# Linear focus signal from two shifted Bossung curves

A Bossung curve is the printed width of a feature plotted against focus at fixed dose. If it is a parabola, one width leaves the sign of the defocus open and mixes focus with dose. Two features whose parabolas are shifted along the focus axis remove both problems: their width difference is a straight line in focus and does not contain the dose. This page derives that line, inverts it for focus and dose, and follows the consequences for calibration and noise.

## Conventions and premises

| Symbol | Meaning |
|---|---|
| $F$ | focus: signed position of the wafer surface along the optical axis, measured from a fixed reference plane |
| $E$ | relative dose deviation, (dose − nominal dose)/(nominal dose); positive means more dose |
| $w_1, w_2$ | printed widths of features 1 and 2 |
| $F_1, F_2$ | best focus of features 1 and 2, on the same axis as $F$ |
| $w_0$ | width at nominal dose and best focus |
| $g$ | dose response, a length because $E$ is a pure number |
| $b$ | curvature coefficient, an inverse length |

The derivation rests on four premises.

1. **Shared exposure.** Both features see the same $F$ and the same $E$.
2. **Model.** Over the range of focus and dose in use, each width is linear in dose and quadratic in focus, with no product term of the two.
3. **Matched features.** Both features have the same $w_0$, $g$ and $b$.
4. **Non-degenerate target.** $b\neq 0$, $g\neq 0$ and $F_1\neq F_2$.

Premises 1 to 3 give

$$w_1 = w_0 + gE + b(F-F_1)^2, \qquad w_2 = w_0 + gE + b(F-F_2)^2 .$$

Each curve has its extremum at its own best focus: a minimum for $b>0$, a maximum for $b<0$.

## Why one width is not enough

Suppose first that the dose is known. The equation for $w_1$ then fixes only the square

$$(F-F_1)^2 = \frac{w_1-w_0-gE}{b}.$$

If the right-hand side is positive, there are two solutions, at equal distances on either side of $F_1$. If one of them is $F$, the other is its mirror image $2F_1-F$. The width cannot tell them apart.

Suppose now that the dose is unknown as well. For any trial value of $F$, the choice

$$E=\frac{w_1-w_0-b(F-F_1)^2}{g}$$

reproduces $w_1$. One width is therefore compatible with every focus value. A second equation is needed, and it must depend on focus in a different way.

## The difference signal

Define $D = w_1-w_2$. The terms $w_0$ and $gE$ occur identically in both widths and cancel:

$$D = b\left[(F-F_1)^2-(F-F_2)^2\right].$$

Expand both squares:

$$D = b\left[F^2-2FF_1+F_1^2-F^2+2FF_2-F_2^2\right].$$

The two $F^2$ terms cancel because both carry the same coefficient $b$. Collecting the rest gives

$$D = b\left[2F(F_2-F_1)-(F_2^2-F_1^2)\right].$$

Since $F_2^2-F_1^2=(F_2-F_1)(F_2+F_1)$, the factor $F_2-F_1$ can be taken out:

$$D = 2b(F_2-F_1)\left[F-\frac{F_1+F_2}{2}\right].$$

With the abbreviations

$$\Delta=F_2-F_1,\qquad M=\frac{F_1+F_2}{2},\qquad K=2b\Delta,$$

the result reads

$$\boxed{\,w_1-w_2 = K\,(F-M)\,}$$

Three properties can be read off.

- **The zero lies at the midpoint.** The widths are equal at $F=M$, where both features are equally far from their own best focus.
- **The signal is signed.** $D$ changes sign as $F$ passes through $M$. Which sign belongs to which side follows from the sign of $K$, that is, from the signs of $b$ and $\Delta$.
- **The slope grows with the offset.** $K$ is proportional to $\Delta$. For $\Delta=0$ the difference would vanish at every focus, which is why premise 4 excludes that case.

## Inversion for focus and dose

Premise 4 makes $K\neq0$, so the line can be solved for focus:

$$F = M+\frac{w_1-w_2}{2b\Delta}.$$

No dose value enters. With $F$ known, the equation for either width gives the dose:

$$E=\frac{w_1-w_0-b(F-F_1)^2}{g}=\frac{w_2-w_0-b(F-F_2)^2}{g}.$$

The two expressions are equal for any pair of readings. Their difference is

$$\frac{1}{g}\left\{w_1-w_2-b\left[(F-F_1)^2-(F-F_2)^2\right]\right\}=\frac{D-K(F-M)}{g},$$

and this is zero because $F$ was computed from $D=K(F-M)$. Two consequences follow. Every pair of widths corresponds to exactly one pair $(F,E)$. And the agreement of the two dose values checks the arithmetic, not the model: two readings are used up by two unknowns.

### Dose in terms of sum and difference

A form without $F$ is useful for the noise calculation. Let $X=F-M$. Then $F-F_1=X+\Delta/2$ and $F-F_2=X-\Delta/2$. In the mean of the two widths the terms linear in $X$ cancel:

$$\frac{w_1+w_2}{2}=w_0+gE+b\left(X^2+\frac{\Delta^2}{4}\right).$$

Inserting $X=D/(2b\Delta)$ gives $bX^2=D^2/(4b\Delta^2)$, and therefore

$$E=\frac1g\left[\frac{w_1+w_2}{2}-w_0-\frac{b\Delta^2}{4}-\frac{(w_1-w_2)^2}{4b\Delta^2}\right].$$

The difference carries the focus. The mean carries the dose, after a correction for defocus.

## What each matching condition does

Premise 3 contains three equalities, and each has its own task. To see this, relax them one at a time or together.

**Unequal $w_0$ or $g$.** Let feature 1 have $w_0+\delta w$ and $g+\delta g$ in place of $w_0$ and $g$, with $b$ still shared. The difference becomes

$$D=K(F-M)+\delta w+\delta g\,E .$$

The focus formula then returns a value that is off by

$$F_{\text{computed}}-F=\frac{\delta w+\delta g\,E}{2b\Delta}.$$

The part from $\delta w$ is a constant shift. The part from $\delta g$ changes with dose, so a dose error appears as a focus error. Equal dose response is what keeps the two quantities apart.

**Unequal $b$.** With coefficients $b_1$ and $b_2$, the difference contains the term $(b_1-b_2)F^2$. The signal is then a parabola, which takes every value it reaches, apart from its extremum, at two focus settings. Equal curvature is what makes the signal a straight line and the sign of focus unique over an unrestricted range.

## Calibration from two known focus settings

The line has two parameters, $K$ and $M$, so two exposures at known and different settings $F_a$ and $F_b$ determine it. Write $D_a=K(F_a-M)$ and $D_b=K(F_b-M)$. Subtracting removes $M$:

$$K=\frac{D_b-D_a}{F_b-F_a},\qquad M=F_a-\frac{D_a}{K}.$$

The two exposures may have different doses, since $D$ does not depend on $E$. After this calibration, focus follows from $F=M+D/K$ without separate values of $b$, $F_1$, $F_2$, $g$ or $w_0$. The dose formula in sum and difference form still needs $g$, $w_0$ and either $b$ or $\Delta$; the other of these two follows from $K=2b\Delta$.

The calibration also absorbs a constant width mismatch. If $D=K(F-M)+\delta w$, then $D=K(F-M')$ with $M'=M-\delta w/K$, and the two-point procedure returns $M'$ directly.

The same procedure covers a diffraction readout that does not report widths. Suppose the instrument delivers a signal $A=\kappa(w_1-w_2)$ with a constant $\kappa\neq0$. Then $A=\kappa K(F-M)$ is again a line in focus with the same zero, and two known settings fix its slope $\kappa K$ and its zero $M$.

## Noise

Let the errors of $w_1$ and $w_2$ be independent, with zero mean and the same standard deviation $s$, and let the model parameters be known. The variance of $D$ is $2s^2$. Since $F$ is linear in $D$ with slope $1/(2b\Delta)$,

$$\sigma_F=\frac{\sqrt2\,s}{2|b\Delta|}=\frac{s}{\sqrt2\,|b\Delta|}.$$

Doubling the best-focus offset halves the focus noise, at fixed $b$ and $s$. The noise does not depend on $F$, because the slope of the line is constant.

For the dose, differentiate the formula in sum and difference form and use $D/(2b\Delta^2)=X/\Delta$:

$$\frac{\partial E}{\partial w_1}=\frac1g\left(\frac12-\frac X\Delta\right),\qquad \frac{\partial E}{\partial w_2}=\frac1g\left(\frac12+\frac X\Delta\right).$$

Adding the squares, the cross terms cancel, and to first order in the errors

$$\sigma_E=\frac{s}{|g|}\sqrt{\frac12+\frac{2X^2}{\Delta^2}} .$$

The dose noise is smallest at the midpoint $X=0$ and grows with distance from it, because the defocus correction then depends more steeply on the measured difference.

## Numerical illustration: EUV resist target

Take a model EUV resist target with two line features whose best-focus positions differ by $\Delta=$ 20 nm. The model parameters are assumed:

| Quantity | Assumed value |
|---|---|
| $F_1$ | −6 nm |
| $w_0$ | 22 nm |
| $b$ | -8 × 10⁻⁴ nm⁻¹ |
| $g$ | −12 nm |

Hence $F_2=F_1+\Delta$ is 14 nm and the midpoint $M$ is 4 nm. Let the two readings be $w_1=$ 20.60 nm and $w_2=$ 21.43 nm.

**Step 1: slope.** $K=2b\Delta$ is −0.0320, in nanometres of width difference per nanometre of focus.

**Step 2: focus.** The difference $D=w_1-w_2$ is −0.830 nm. Dividing by $K$ gives $F-M=$ 25.9 nm, so

$F=$ 29.9 nm.

Both $D$ and $K$ are negative, so the wafer surface lies on the positive side of the midpoint.

**Step 3: dose.** The defocus term of feature 1, $b(F-F_1)^2$, is −1.03 nm. Removing it and $w_0$ from $w_1$ leaves $gE=$ −0.367 nm. Division by $g$ gives

$E=$ 3.06 %,

a dose above nominal.

**Step 4: the rejected mirror solution.** At this dose, $w_1$ alone would also allow the focus $2F_1-F=$ −41.9 nm. There the model predicts $w_2=$ 19.1 nm, which differs from the reading of 21.43 nm. The second feature excludes the mirror solution.

The computed focus and its mirror image give the same $w_1$ but different $w_2$. The curves show both model widths against focus at the fixed dose deviation $E=$ 3.06 %, with the parameters of the table and $\Delta=$ 20 nm; the horizontal lines mark the two readings. At the computed focus each curve meets its own reading, whereas at the mirror focus only $w_1$ does and $w_2$ lies well below its reading.

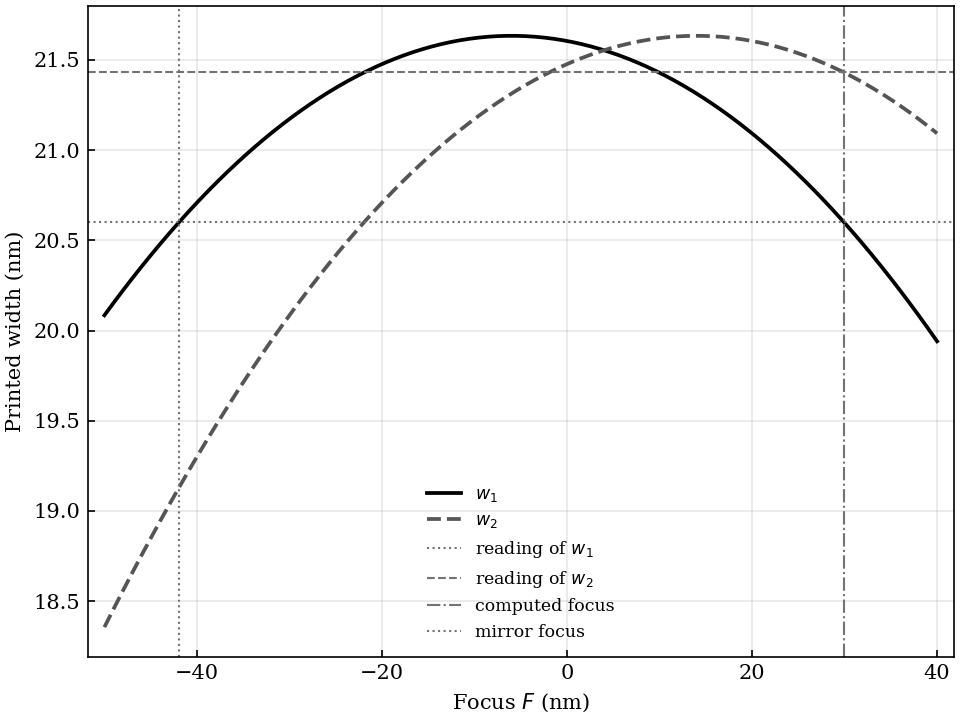

**Step 5: noise.** For an assumed width error of $s=$ 0.05 nm per feature, the standard deviations are $\sigma_F=$ 2.21 nm for focus and $\sigma_E=$ 0.819 percentage points for dose.

For this model target, the two widths thus give a focus of 29.9 nm, with its sign, and a dose deviation of 3.06 %.